\section*{Reading contact resistivity from a wrapped wire}

A doped GaN wire of radius $a=100$ nm is wrapped in an annealed Ti/Al shell. The model gives the wire a uniform, isotropic resistivity $\rho$, the interface an ohmic contact resistivity $\rho_c$ (a resistance times an area), and the shell a single potential, taken as zero. Current enters axisymmetrically at $z=0$ and the wrapped part is treated as unending. The task is to find $\rho$ and $\rho_c$, with their errors.

\subsection*{The data}

These readings are made for the exercise and rounded as data are. The stated errors are independent standard errors.

\textbf{Bare wire.} A current of 1000 nA, spread evenly over the cross-section, gives a voltage $U=3.21$ mV over a length $\ell=1000$ nm. The ratio $U/I$ has a relative error $u_R=1$\,\%, and the radius has $u_a=2$\,\%.

\textbf{Wrapped wire.} Part of the shell is cut into collectors of equal length $s=50$ nm, all held at zero potential. The cuts are taken to have no width, and $s$ to have no error. Each collector current has a relative error $u_I=2$\,\%.

\begin{center}
\begin{tabular}{cc}
Start of collector (nm) & Current (nA)\\ \hline
300 & 28.3\\
350 & 13.4\\
400 & 6.62\\
450 & 3.14
\end{tabular}
\end{center}

\subsection*{Step 1: find the decay law}

\textbf{Predict:} which condition at $r=a$ joins the wire to the shell?

The radial current density just inside the wire equals the current density through the interface. With Laplace's equation for the potential $\phi$,
\begin{equation}
\nabla^2\phi=0,\qquad -\frac{1}{\rho}\left.\frac{\partial\phi}{\partial r}\right|_{r=a}=\frac{\phi(a,z)}{\rho_c}.
\end{equation}
A solution that is finite on the axis and decays along the wire is $\phi\propto J_0(kr)e^{-kz}$. Since $J_0'=-J_1$, the boundary condition becomes
\begin{equation}
xJ_1(x)=hJ_0(x),\qquad x=ka,\qquad h=\frac{\rho a}{\rho_c}.
\end{equation}

\textbf{Predict:} does a measured $k$ fix $h$ uniquely?

Solve for $h$ and differentiate, using $(xJ_1)'=xJ_0$:
\begin{equation}
h(x)=\frac{xJ_1(x)}{J_0(x)},\qquad \frac{dh}{dx}=x+\frac{h^2}{x}>0 .
\end{equation}
Between $x=0$ and the first zero $j_{0,1}=2.405$ of $J_0$, $h$ rises from zero to infinity. Each positive $h$ therefore has one root in this interval, and it is the smallest positive root. It belongs to the slowest axisymmetric mode, whose decay length is $\lambda=1/k=a/x$.

\subsection*{Step 2: look at both limits}

\textbf{Predict:} what happens to $\lambda$ when the interface is very resistive, and when it is very conductive?

For small $x$, the Bessel series give
\begin{equation}
h=\frac{x^2}{2}+\frac{x^4}{16}+\cdots,\qquad x^2=2h\left(1-\frac h4+\cdots\right),
\end{equation}
and hence
\begin{equation}
\lambda=\sqrt{\frac{\rho_c a}{2\rho}}\left(1+\frac h8+\cdots\right)\qquad (h\to0).
\end{equation}
For $h\to\infty$ the root tends to $j_{0,1}$, so $\lambda\to a/j_{0,1}$. The decay length then depends on the radius and no longer on $\rho_c$.

\subsection*{Step 3: turn currents into a decay constant}

\textbf{Predict:} does the finite length of a collector spoil the exponential?

It does not. For one mode, the current into a collector starting at $z_j$ is proportional to
\begin{equation}
\int_{z_j}^{z_j+s}e^{-kz}\,dz=\frac{1-e^{-ks}}{k}\,e^{-kz_j}.
\end{equation}
The prefactor is common to all collectors, so the logarithms of the currents fall by $b=ks$ per collector. With $y_j=\ln(I_j/1\,\mathrm{nA})$ and $j=0,1,2,3$, the least-squares line with equal weights has
\begin{equation}
b=\frac{3y_0+y_1-y_2-3y_3}{10}.
\end{equation}
The data give $b=0.730$, so $\lambda=s/b=68.5$ nm and $x=a/\lambda=1.46$.

\subsection*{Step 4: infer the two parameters}

The bare wire gives
\begin{equation}
\rho=\frac{\pi a^2U}{I\ell}=101\ \Omega\,\mu\mathrm{m}.
\end{equation}
The decay constant gives $h=xJ_1(x)/J_0(x)=1.51$, with no root to search for. Therefore
\begin{equation}
\rho_c=\frac{\rho a}{h}=6.68\ \Omega\,\mu\mathrm{m}^2 .
\end{equation}

\textbf{Predict:} would the leading small-$h$ formula give a larger or a smaller $\rho_c$?

That formula replaces $h$ by $x^2/2$. Because $dh/dx>x$ for $x>0$, integration from zero gives $h>x^2/2$, so the formula gives too large a $\rho_c$. The ratio of the two results is $2h/x^2$, which here means an excess of 42\,\%.

The contact resistivity $\rho_c$ is varied in the plot of the decay length $\lambda$, with $a=100$ nm and $\rho=101\ \Omega\,\mu\mathrm{m}$ held fixed. The full condition and the leading small-$h$ formula approach each other at large $\rho_c$, but toward small $\rho_c$ the full curve levels off at $a/j_{0,1}$ while the formula keeps falling. The line at the decay length from the data, $\lambda=68.5$ nm, therefore meets the formula at a larger $\rho_c$ than the full curve.

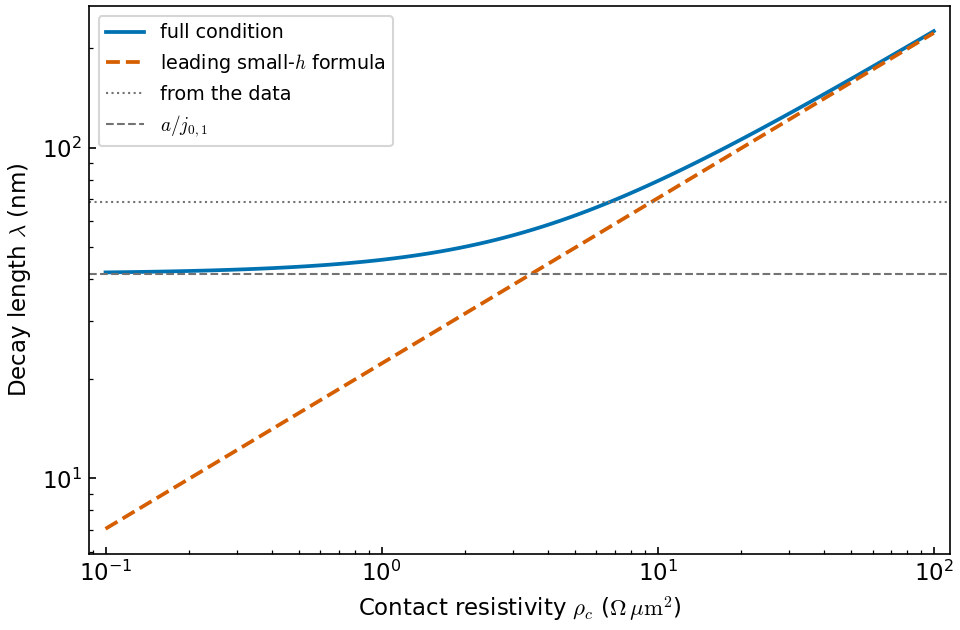

The single-mode premise can be checked with the next root of the same equation, $x_2=4.19$. If the two modes deliver equal current densities to the shell at $z=0$, the second delivers a fraction
\begin{equation}
e^{-(x_2-x)z_0/a}=0.028\,\%
\end{equation}
of the first at the start $z_0$ of the first collector, and a smaller fraction farther on. This is below the reading error $u_I$.

\subsection*{Step 5: carry the errors through}

\textbf{Predict:} by what factor does a relative error in $k$ grow on its way to $h$?

From the derivative in Step 1,
\begin{equation}
p=\frac{d\ln h}{d\ln x}=h+\frac{x^2}{h}=2.92.
\end{equation}
This factor tends to 2 for small $h$ and grows without bound as $h\to\infty$, where $\lambda$ loses its dependence on $\rho_c$.

The radius needs care because it enters twice: through $\rho a\propto a^3$ and through $x=ka$. To first order,
\begin{equation}
\delta\ln\rho_c=\delta\ln\frac UI+(3-p)\,\delta\ln a-p\,\delta\ln k .
\end{equation}

\textbf{Predict:} at which $p$ does the radius error drop out?

It drops out at $p=3$, where the two effects of the radius cancel. Here $3-p=0.078$, and the radius contributes 0.16\,\% to the error of $\rho_c$.

For the slope, the squared coefficients of the $y_j$ add up to $1/5$. Each $y_j$ has the error $u_I$, so
\begin{equation}
u_k=\frac{u_I}{\sqrt5\,b}=1.2\,\%
\end{equation}
is the relative error of $k$. Independent errors add in squares:
\begin{align}
\frac{u(\rho)}{\rho}&=\sqrt{u_R^2+4u_a^2}=4.1\,\%,\\
\frac{u(\rho_c)}{\rho_c}&=\sqrt{u_R^2+(3-p)^2u_a^2+p^2u_k^2}=3.7\,\%.
\end{align}
The largest term for $\rho_c$ is $pu_k=3.6\,\%$, from the collector currents. Although $\rho_c$ is computed from $\rho$, its relative error is the smaller of the two, because most of the radius error cancels. The excess from the leading small-$h$ formula is larger than the standard error of $\rho_c$, so the leading formula is not accurate enough for these data.

\subsection*{Result}

\begin{align}
\rho&=(100.8\pm4.2)\ \Omega\,\mu\mathrm{m},\\
\rho_c&=(6.68\pm0.25)\ \Omega\,\mu\mathrm{m}^2 .
\end{align}